\section*{Dollard's scattering-into-cones theorem}

The scattering operator gives the probabilities of outgoing momenta. Dollard's theorem turns them into probabilities of positions: at late times the particle is found in a cone with the probability that its outgoing momentum lies in that cone. We derive this result, show that it is unaffected by moving the apex or removing a bounded region, and then prove, under two further premises, that the time-integrated flux through a distant cap has the same limit.

\subsection*{Conventions and premises}

Two structureless atoms of masses $m_1$ and $m_2$ collide elastically. Their relative coordinate is $\mathbf r=\mathbf r_1-\mathbf r_2$ and their reduced mass is $\mu=m_1m_2/(m_1+m_2)$. In the centre-of-mass frame atom 1 has the position $m_2\mathbf r/(m_1+m_2)$ and carries the relative momentum $\mathbf p$. A cone for atom 1 is therefore a cone for $\mathbf r$ with the same directions and a rescaled apex. From here on, ``the particle'' means the relative motion.

States are vectors in $L^2(\mathbb R^3)$ with norm $\|\cdot\|$, and a bar denotes complex conjugation. We use the wave vector $\mathbf k=\mathbf p/\hbar$ and the unitary Fourier transform
\begin{equation}
\hat\phi(\mathbf k)=(2\pi)^{-3/2}\int e^{-i\mathbf k\cdot\mathbf r}\phi(\mathbf r)\,d^3r ,
\qquad
\langle\mathbf p|\phi\rangle=\hbar^{-3/2}\hat\phi(\mathbf p/\hbar).
\label{eq:fourier}
\end{equation}
The cone theorem rests on three premises.

\textbf{(P1)} The Hamiltonian $H=H_0+V(\mathbf r)$, with $H_0=\mathbf p^2/2\mu$ and a real, time-independent potential $V$, is self-adjoint. Thus $U(t)=e^{-iHt/\hbar}$ and $U_0(t)=e^{-iH_0t/\hbar}$ are unitary.

\textbf{(P2)} The M{\o}ller operators, defined for every $\phi$ by the norm limits
\begin{equation}
\Omega_\pm\phi=\lim_{t\to\mp\infty}U(-t)\,U_0(t)\,\phi ,
\label{eq:moller}
\end{equation}
exist and have the same range. The scattering operator is $S=\Omega_-^\dagger\Omega_+$.

\textbf{(P3)} The state is $\psi(t)=U(t)\,\Omega_+\phi_{\rm in}$ with $\|\phi_{\rm in}\|=1$. We write $\phi_{\rm out}=S\phi_{\rm in}$.

Let $\Gamma$ be a measurable set of unit vectors $\mathbf n$, and let $d^2n$ be the element of solid angle. The cone with these directions and its apex at the origin is
\begin{equation}
C=\{\lambda\mathbf n:\ \lambda>0,\ \mathbf n\in\Gamma\}.
\end{equation}
Multiplication by a positive number maps $C$ onto itself, so the same symbol serves in position, momentum and wave-vector space. Moving the apex to a fixed point $\mathbf b$ and removing a fixed, bounded, measurable set $B$ gives the region $D=(C+\mathbf b)\setminus B$. The two probabilities to be compared are
\begin{equation}
P(D,t)=\int_D|\psi(\mathbf r,t)|^2\,d^3r ,
\qquad
P_C=\int_C|\hat\phi_{\rm out}(\mathbf k)|^2\,d^3k .
\label{eq:probs}
\end{equation}

\subsection*{Step 1: the state approaches its free asymptote}

As norm limits of unitary operators applied to a vector, $\Omega_\pm$ preserve norms. Hence $\Omega_-\Omega_-^\dagger$ is the projector onto the range of $\Omega_-$. By (P2) this range contains $\Omega_+\phi_{\rm in}$, so
\begin{equation}
\Omega_+\phi_{\rm in}=\Omega_-\Omega_-^\dagger\Omega_+\phi_{\rm in}=\Omega_-\phi_{\rm out},
\end{equation}
and $\|\phi_{\rm out}\|=1$. Applying the unitary operator $U(-t)$ inside the norm and using \eqref{eq:moller}, we find
\begin{equation}
\epsilon_1(t)\equiv\|\psi(t)-U_0(t)\phi_{\rm out}\|
=\|\Omega_-\phi_{\rm out}-U(-t)U_0(t)\phi_{\rm out}\|\to0
\label{eq:eps1}
\end{equation}
as $t\to+\infty$.

\subsection*{Step 2: free motion maps momentum onto position}

For $t>0$ introduce $\tau=\hbar t/\mu$, which has the dimension of an area. For an integrable and square-integrable $\phi$, the free propagator gives
\begin{equation}
(U_0(t)\phi)(\mathbf r)=(2\pi i\tau)^{-3/2}\int e^{i|\mathbf r-\mathbf r'|^2/2\tau}\,\phi(\mathbf r')\,d^3r' ,
\end{equation}
with $i^{-3/2}=e^{-3\pi i/4}$. Expand $|\mathbf r-\mathbf r'|^2=r^2-2\,\mathbf r\cdot\mathbf r'+r'^2$. The first term gives a phase outside the integral, the second gives the Fourier kernel at $\mathbf k=\mathbf r/\tau$, and the third gives a phase that multiplies $\phi$. Therefore $U_0(t)=Z_\tau Q_\tau$, where
\begin{equation}
(Q_\tau\phi)(\mathbf r)=e^{ir^2/2\tau}\phi(\mathbf r),
\qquad
(Z_\tau\phi)(\mathbf r)=(i\tau)^{-3/2}e^{ir^2/2\tau}\,\hat\phi(\mathbf r/\tau).
\label{eq:factor}
\end{equation}
The operator $Q_\tau$ is unitary because it multiplies by a phase. The operator $Z_\tau$ is unitary by Plancherel's theorem and the substitution $\mathbf r=\tau\mathbf k$, $d^3r=\tau^3d^3k$. Both sides of $U_0(t)=Z_\tau Q_\tau$ are thus bounded and agree on a dense set, so the identity holds on all of $L^2(\mathbb R^3)$.

Now define $\epsilon_2(t)=\|U_0(t)\phi_{\rm out}-Z_\tau\phi_{\rm out}\|$. Since $Z_\tau$ preserves norms,
\begin{equation}
\epsilon_2(t)^2=\|(Q_\tau-1)\phi_{\rm out}\|^2
=\int4\sin^2\!\Big(\frac{r^2}{4\tau}\Big)\,|\phi_{\rm out}(\mathbf r)|^2\,d^3r .
\label{eq:eps2}
\end{equation}
The integrand tends to zero at each point as $\tau\to\infty$ and is bounded by the integrable function $4|\phi_{\rm out}|^2$. By dominated convergence, $\epsilon_2(t)\to0$.

\subsection*{Step 3: from norms to probabilities}

For unit vectors $f_1,f_2$ and any measurable region $D$, the Cauchy--Schwarz inequality gives
\begin{equation}
\Big|\int_D\big(|f_1|^2-|f_2|^2\big)\,d^3r\Big|
\le\int|f_1-f_2|\,\big(|f_1|+|f_2|\big)\,d^3r
\le2\|f_1-f_2\| .
\end{equation}
Take $f_1=\psi(t)$ and $f_2=Z_\tau\phi_{\rm out}$. By the triangle inequality their distance is at most $\epsilon_1+\epsilon_2$. With the abbreviation $\rho=|\hat\phi_{\rm out}|^2$, equation \eqref{eq:factor} gives $|f_2(\mathbf r)|^2=\tau^{-3}\rho(\mathbf r/\tau)$. Substituting $\mathbf r=\tau\mathbf k$, we obtain
\begin{equation}
\Big|P(D,t)-\int_{D/\tau}\rho(\mathbf k)\,d^3k\Big|\le2\epsilon_1+2\epsilon_2 .
\label{eq:scaled}
\end{equation}
Here $D/\tau$ is the set of wave vectors for which the point $\hbar\mathbf kt/\mu$ lies in $D$.

\subsection*{Step 4: the apex and the removed region}

Because $C/\tau=C$, the scaled region is
\begin{equation}
D/\tau=(C+\mathbf b/\tau)\setminus(B/\tau).
\end{equation}
The integral of $\rho$ over $C+\mathbf b/\tau$ equals the integral of $\rho(\mathbf k+\mathbf b/\tau)$ over $C$. It therefore differs from $P_C$ by at most
\begin{equation}
\epsilon_3(t)=\int|\rho(\mathbf k+\mathbf b/\tau)-\rho(\mathbf k)|\,d^3k .
\end{equation}
The function $\rho$ is integrable, and translation is continuous in the $L^1$ norm. Since $\mathbf b/\tau\to0$, it follows that $\epsilon_3\to0$.

The set $B$ lies in a ball of some radius $r_B$ about the origin. Removing $B/\tau$ therefore lowers the integral by at most
\begin{equation}
\epsilon_4(t)=\int_{k\le r_B/\tau}\rho(\mathbf k)\,d^3k ,
\end{equation}
which tends to zero by dominated convergence, as the ball shrinks to a point. Combining these two bounds with \eqref{eq:scaled} gives
\begin{equation}
|P(D,t)-P_C|\le2\epsilon_1+2\epsilon_2+\epsilon_3+\epsilon_4 .
\label{eq:bound}
\end{equation}
All four terms vanish as $t\to+\infty$. Returning to momenta with \eqref{eq:fourier}, we have \textbf{Dollard's theorem}: under (P1)--(P3),
\begin{equation}
\lim_{t\to+\infty}\int_{(C+\mathbf b)\setminus B}|\psi(\mathbf r,t)|^2\,d^3r
=\int_C|\langle\mathbf p|S|\phi_{\rm in}\rangle|^2\,d^3p=P_C .
\label{eq:dollard}
\end{equation}

Three consequences follow. First, the limit contains neither $\mathbf b$ nor $B$, and the convergence is uniform in the choice of directions, because the right side of \eqref{eq:bound} does not contain $\Gamma$. Second, taking $\Gamma$ to be the whole sphere gives $P_C=1$, so the probability of finding the particle in any fixed bounded region tends to zero. Third, if $\hat\phi_{\rm in}$ vanishes in $C$, then $S$ may be replaced by $S-1$ in \eqref{eq:dollard}, and the cone collects the scattered wave $(S-1)\phi_{\rm in}$ alone.

\subsection*{Step 5: the wave function on a distant cap}

The probability current is $\mathbf J=(\hbar/\mu)\,\mathrm{Im}(\bar\psi\nabla\psi)$. The cap of radius $R$ is the set of points $R\mathbf n$ with $\mathbf n\in\Gamma$, and outward flux counts as positive. Put $u=r\psi$. Then $r^2\bar\psi\,\partial_r\psi=\bar u\,\partial_ru-|u|^2/r$, and the last term is real. The flux through the cap, integrated from a fixed time $T$ onwards, is therefore
\begin{equation}
\Phi(R,T)=\frac{\hbar}{\mu}\,\mathrm{Im}\int_T^\infty dt\int_\Gamma d^2n\;\bar u\,\partial_ru\,\Big|_{r=R}.
\label{eq:flux}
\end{equation}
To evaluate $u$ and its derivative on the cap we add two premises.

\textbf{(P4)} The potential is central and bounded, and it vanishes for $r>a$.

\textbf{(P5)} The incoming state has finitely many partial waves,
\begin{equation}
\hat\phi_{\rm in}(k\mathbf n)=\sum_{l\le L}\sum_{m=-l}^{l}g_{lm}(k)\,Y_{lm}(\mathbf n),
\end{equation}
where the $Y_{lm}$ are orthonormal spherical harmonics. The $g_{lm}$ are infinitely differentiable and vanish outside an interval $[k_1,k_2]$ with $k_1>0$.

For a potential obeying (P4), the eigenfunction expansion theorem of stationary scattering theory supplies the following facts. Premises (P1) and (P2) hold. The operator $S$ multiplies $g_{lm}(k)$ by $s_l(k)=e^{2i\delta_l(k)}$, where $\delta_l$ is the phase shift and $s_l$ is smooth for $k>0$. The operator $\Omega_+$ replaces the free radial wave $j_l(kr)$ by the regular solution that equals $\frac12[h_l^-(kr)+s_lh_l^+(kr)]$ for $r>a$. Here $h_l^\pm=j_l\pm iy_l$, with the spherical Bessel functions normalised so that $j_0(x)=\sin x/x$ and $y_0(x)=-\cos x/x$.

Insert the partial-wave expansion of the plane wave into the inverse of \eqref{eq:fourier} and make this replacement. With $\omega=\hbar k^2/2\mu$, the result for $r>a$ is
\begin{equation}
\psi(r\mathbf n,t)=\frac{1}{\sqrt{2\pi}}\sum_{l,m}i^lY_{lm}(\mathbf n)\int dk\,k^2g_{lm}\,\big[h_l^-(kr)+s_lh_l^+(kr)\big]e^{-i\omega t}.
\label{eq:partial}
\end{equation}
For real $x$ the function $h_l^-$ is the conjugate of $h_l^+$, which has the finite expansion
\begin{equation}
h_l^+(x)=(-i)^{l+1}\frac{e^{ix}}{x}\,w_l(x),
\qquad
w_l(x)=\sum_{\nu=0}^{l}\frac{(l+\nu)!}{\nu!\,(l-\nu)!}\Big(\frac{i}{2x}\Big)^{\nu}.
\label{eq:hankel}
\end{equation}
Substitution in \eqref{eq:partial} splits $u=u^++u^-$ into an outgoing and an incoming part:
\begin{equation}
u^\pm=\frac{\mp i}{\sqrt{2\pi}}\int dk\,k\,W^\pm e^{i(\pm kr-\omega t)},
\qquad
\partial_ru^\pm=\frac{1}{\sqrt{2\pi}}\int dk\,k^2X^\pm e^{i(\pm kr-\omega t)}.
\label{eq:upm}
\end{equation}
The amplitudes are
\begin{equation}
W^+=\sum_{l,m}s_l\,g_{lm}\,w_l(kr)\,Y_{lm},
\qquad
W^-=\sum_{l,m}(-1)^l g_{lm}\,\overline{w_l(kr)}\,Y_{lm},
\label{eq:amplitudes}
\end{equation}
and $X^\pm=W^\pm\pm(ik)^{-1}\partial_rW^\pm$. Each is a polynomial in $1/r$ whose coefficients are smooth in $k$ and vanish outside $[k_1,k_2]$. The amplitudes and their $k$ derivatives are consequently bounded, uniformly in $\mathbf n$ and in $r>a$. Since $w_l(x)=1+O(1/x)$ and the sums are finite,
\begin{equation}
W^+=\hat\phi_{\rm out}(k\mathbf n)+O(1/r),
\qquad
X^+=\hat\phi_{\rm out}(k\mathbf n)+O(1/r),
\label{eq:far}
\end{equation}
uniformly in $k$ and $\mathbf n$.

\subsection*{Step 6: the flux of the outgoing part}

Consider two functions $f_\alpha(t)=(2\pi)^{-1/2}\int dk\,A_\alpha(k)e^{-i\omega t}$, $\alpha=1,2$, with bounded amplitudes supported in $[k_1,k_2]$. On this interval $\omega$ increases with $k$, and $d\omega=v\,dk$ with $v=\hbar k/\mu$. Thus $f_\alpha$ is the Fourier transform of $A_\alpha/v$ with respect to $\omega$, and Plancherel's theorem gives
\begin{equation}
\int_{-\infty}^{\infty}\bar f_1f_2\,dt=\int\frac{\bar A_1A_2}{v^2}\,d\omega=\int\frac{\bar A_1A_2}{v}\,dk .
\label{eq:plancherel}
\end{equation}
Applied to \eqref{eq:upm}, this shows that $u^\pm$ and $\partial_ru^\pm$ are square-integrable over time and angle, with norms bounded uniformly in $R>a$. By the Cauchy--Schwarz inequality the integral \eqref{eq:flux} converges absolutely.

Let $\Phi^+(R)$ be the flux of $u^+$ alone through the cap, integrated over all times. Use \eqref{eq:plancherel} with $A_1=-ikW^+e^{ikR}$ and $A_2=k^2X^+e^{ikR}$. The phases $e^{ikR}$ cancel, and $(\hbar/\mu)k^3/v=k^2$. The factor $i$ in $\bar A_1$ turns the imaginary part into a real part, so
\begin{equation}
\Phi^+(R)=\int dk\,k^2\int_\Gamma d^2n\;\mathrm{Re}\big(\overline{W^+}X^+\big)\Big|_{r=R}.
\label{eq:outflux}
\end{equation}
Inserting \eqref{eq:far} and recognising $k^2\,dk\,d^2n=d^3k$, we find
\begin{equation}
\Phi^+(R)=P_C+O(1/R).
\label{eq:outlimit}
\end{equation}

\subsection*{Step 7: the remaining terms vanish}

The difference between $\Phi(R,T)$ and $\Phi^+(R)$ involves the incoming part after $T$ and the outgoing part before $T$. We bound both by one integration by parts. At $r=R$, write each integral in \eqref{eq:upm} as $\int G\,e^{i\chi}dk$, with the phase $\chi=\pm kR-\omega(t-T)$ and with the factor $e^{-i\omega T}$ absorbed into the amplitude $G$. Primes in this step denote $k$ derivatives, so $\chi'=\pm R-v(t-T)$.

For the lower sign with $t\ge T$, and for the upper sign with $t\le T$, the two terms of $\chi'$ have the same sign. In both cases, with $v_1=\hbar k_1/\mu$,
\begin{equation}
|\chi'|\ge R+v_1|t-T|,
\qquad
|\chi''|=\frac{\hbar|t-T|}{\mu}\le\frac{|\chi'|}{k_1}.
\end{equation}
Now use $e^{i\chi}=(e^{i\chi})'/(i\chi')$. There is no boundary term, because $G$ vanishes at $k_1$ and $k_2$. Hence
\begin{equation}
\Big|\int G\,e^{i\chi}dk\Big|
\le\int\Big|\frac{G'}{\chi'}-\frac{G\chi''}{\chi'^2}\Big|\,dk
\le\frac{\int\big(|G'|+|G|/k_1\big)\,dk}{R+v_1|t-T|}.
\end{equation}
By Step 5 the numerator is bounded independently of $R$, $t$ and $\mathbf n$. Moreover,
\begin{equation}
\int_T^\infty\frac{dt}{[R+v_1(t-T)]^2}=\frac{1}{v_1R},
\end{equation}
and the half-line $t<T$ gives the same value. The $L^2$ norms over time and angle of $u^-$ and $\partial_ru^-$ on $t>T$, and of $u^+$ and $\partial_ru^+$ on $t<T$, are therefore $O(R^{-1/2})$.

Let $[f_1,f_2]_>$ denote the right side of \eqref{eq:flux} with $\bar u\,\partial_ru$ replaced by $\bar f_1\,\partial_rf_2$, and let $[f_1,f_2]_<$ denote the same expression integrated over $t<T$. Then
\begin{equation}
\Phi(R,T)-\Phi^+(R)=[u^+,u^-]_>+[u^-,u^+]_>+[u^-,u^-]_>-[u^+,u^+]_< .
\end{equation}
In each term one factor has a norm $O(R^{-1/2})$, and the other has a bounded norm by Step 6. By the Cauchy--Schwarz inequality each term tends to zero. Together with \eqref{eq:outlimit}, this proves the \textbf{flux theorem}: under (P3)--(P5), for every fixed $T$,
\begin{equation}
\lim_{R\to\infty}\Phi(R,T)=\int_C|\langle\mathbf p|S|\phi_{\rm in}\rangle|^2\,d^3p=\lim_{t\to+\infty}P(D,t).
\label{eq:fas}
\end{equation}

\subsection*{Numerical illustration: Na on Hg}

Consider one slow collision between an atom of a Na beam and an atom of Hg vapour, in the centre-of-mass frame. The given masses are 22.99 amu and 200.59 amu, so the reduced mass is 20.6 amu. We assume a relative speed of 50 m/s, which corresponds to a wave number $k_0$ of 16.2 nm$^{-1}$ and a collision energy of 0.267 meV. As a model interaction we take a spherical well, $V=-V_0$ for $r<a$ and zero outside, with an assumed depth $V_0$ of 50 meV and an assumed radius $a$ of 0.4 nm. It satisfies (P4), and $k_0a$ is 6.50. The results below belong to this model.

Inside the well the regular solution is $j_l(Kr)$, with $K^2=k^2+2\mu V_0/\hbar^2$. We match its logarithmic derivative at $r=a$ to that of $h_l^-+s_lh_l^+$. The recurrence $df_l/dx=(l/x)f_l-f_{l+1}$, obeyed by $j_l$ and $h_l^\pm$, produces a term $l/a$ on both sides, which cancels. What remains is $\bar\Delta_l+s_l\Delta_l=0$, that is,
\begin{equation}
s_l=-\frac{\bar\Delta_l}{\Delta_l},
\qquad
\Delta_l=k\,j_l(Ka)\,h_{l+1}^+(ka)-K\,j_{l+1}(Ka)\,h_l^+(ka).
\label{eq:well}
\end{equation}

Let $\theta$ be the angle from the mean incoming direction of the Na atom. We choose the model packet
\begin{equation}
\hat\phi_{\rm in}=g(k)\sqrt{\frac{2N+1}{4\pi}}\Big(\frac{1+\cos\theta}{2}\Big)^{N}
=g(k)\sum_{l=0}^{N}c_l\,Y_{l0},
\end{equation}
with an assumed exponent $N$ of 20. The function $g$ is smooth, is supported in a band of positive wave numbers around $k_0$, and obeys $\int k^2|g|^2dk=1$. The angular factor is normalised and is a polynomial of degree $N$ in $\cos\theta$, so (P5) holds with $L=N$. Rodrigues' formula for the Legendre polynomial $P_l$, followed by $l$ integrations by parts, reduces the projection onto $Y_{l0}$ to a beta integral with the value
\begin{equation}
c_l=\sqrt{(2l+1)(2N+1)}\;\frac{(N!)^2}{(N-l)!\,(N+l+1)!}.
\end{equation}

For the cone we take the backward half-space, $\theta>\pi/2$. Without the potential $S=1$, and integrating the squared angular factor over this hemisphere gives $P_C=2^{-(2N+1)}$, which is 4.55 × 10⁻¹³. With the potential we need the overlaps $M_{lq}=\int_\Gamma Y_{l0}Y_{q0}\,d^2n$. Parity gives $M_{ll}=\frac12$. For $l\ne q$, Legendre's equation shows that $[q(q+1)-l(l+1)]P_lP_q$ is the derivative of $(1-x^2)(P_qP_l'-P_lP_q')$, where primes now denote derivatives with respect to $x=\cos\theta$. Integration from $-1$ to $0$ yields
\begin{equation}
M_{lq}=\frac{\sqrt{(2l+1)(2q+1)}}{2}\;\frac{P_q(0)P_l'(0)-P_l(0)P_q'(0)}{q(q+1)-l(l+1)} .
\end{equation}
Equations \eqref{eq:dollard} and \eqref{eq:outflux} become $P_C=\int k^2|g|^2F(k)\,dk$ and $\Phi^+(R)=\int k^2|g|^2F_R(k)\,dk$, with
\begin{equation}
F(k)=\sum_{l,q=0}^{N}c_lc_q\,\bar s_ls_q\,M_{lq},
\qquad
F_R(k)=\mathrm{Re}\sum_{l,q=0}^{N}c_lc_q\,\bar s_ls_q\,\bar w_lz_q\,M_{lq}.
\end{equation}
Here $z_q(x)=w_q(x)-i\,dw_q/dx$, and both $w_l$ and $z_q$ are evaluated at $kR$. The functions $F$ and $F_R$ are continuous in $k$. As the band shrinks to $k_0$, the two averages therefore tend to $F(k_0)$ and $F_{R}(k_0)$.

With \eqref{eq:well}, the value of $F(k_0)$ is 0.8340. The outgoing flux through backward hemispheres of four radii is as follows.

\begin{center}
\begin{tabular}{ccc}
\hline
$R$ (nm) & $F_R(k_0)$ & $F_R(k_0)-F(k_0)$ \\
\hline
0.8 & 0.9226 & 0.089 \\
4 & 0.8543 & 0.020 \\
40 & 0.8361 & 0.0021 \\
400 & 0.8342 & 2.1 × 10⁻⁴ \\
\hline
\end{tabular}
\end{center}

The last column is the $O(1/R)$ term of \eqref{eq:outlimit} for a narrow band. Taking first $t\to+\infty$ and then the narrow-band limit, the Na atom of this model is found in the backward half-space with probability 0.8340, wherever the bounding plane is placed along the beam axis and whatever bounded region around the collision is excluded. By \eqref{eq:fas}, taking first $R\to\infty$ and then the narrow-band limit, the time-integrated flux through the backward hemisphere has the same value.

Compared with a pure $1/R$ law drawn through the value at 400 nm, the four tabulated differences $F_R(k_0)-F(k_0)$ lie close to a single straight line on logarithmic axes, with the well and the packet held fixed at $k_0a$ = 6.50 and $N$ = 20. The outgoing flux exceeds the cone probability at all four radii. Even at 0.8 nm, only twice the radius of the well, the excess is 0.85 times the value on the line, so the $1/R$ term accounts for most of the difference.

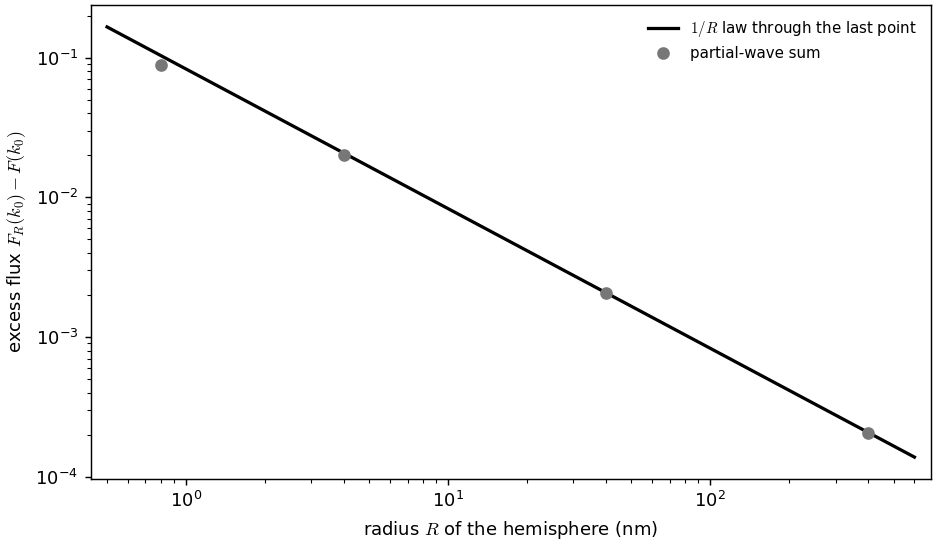

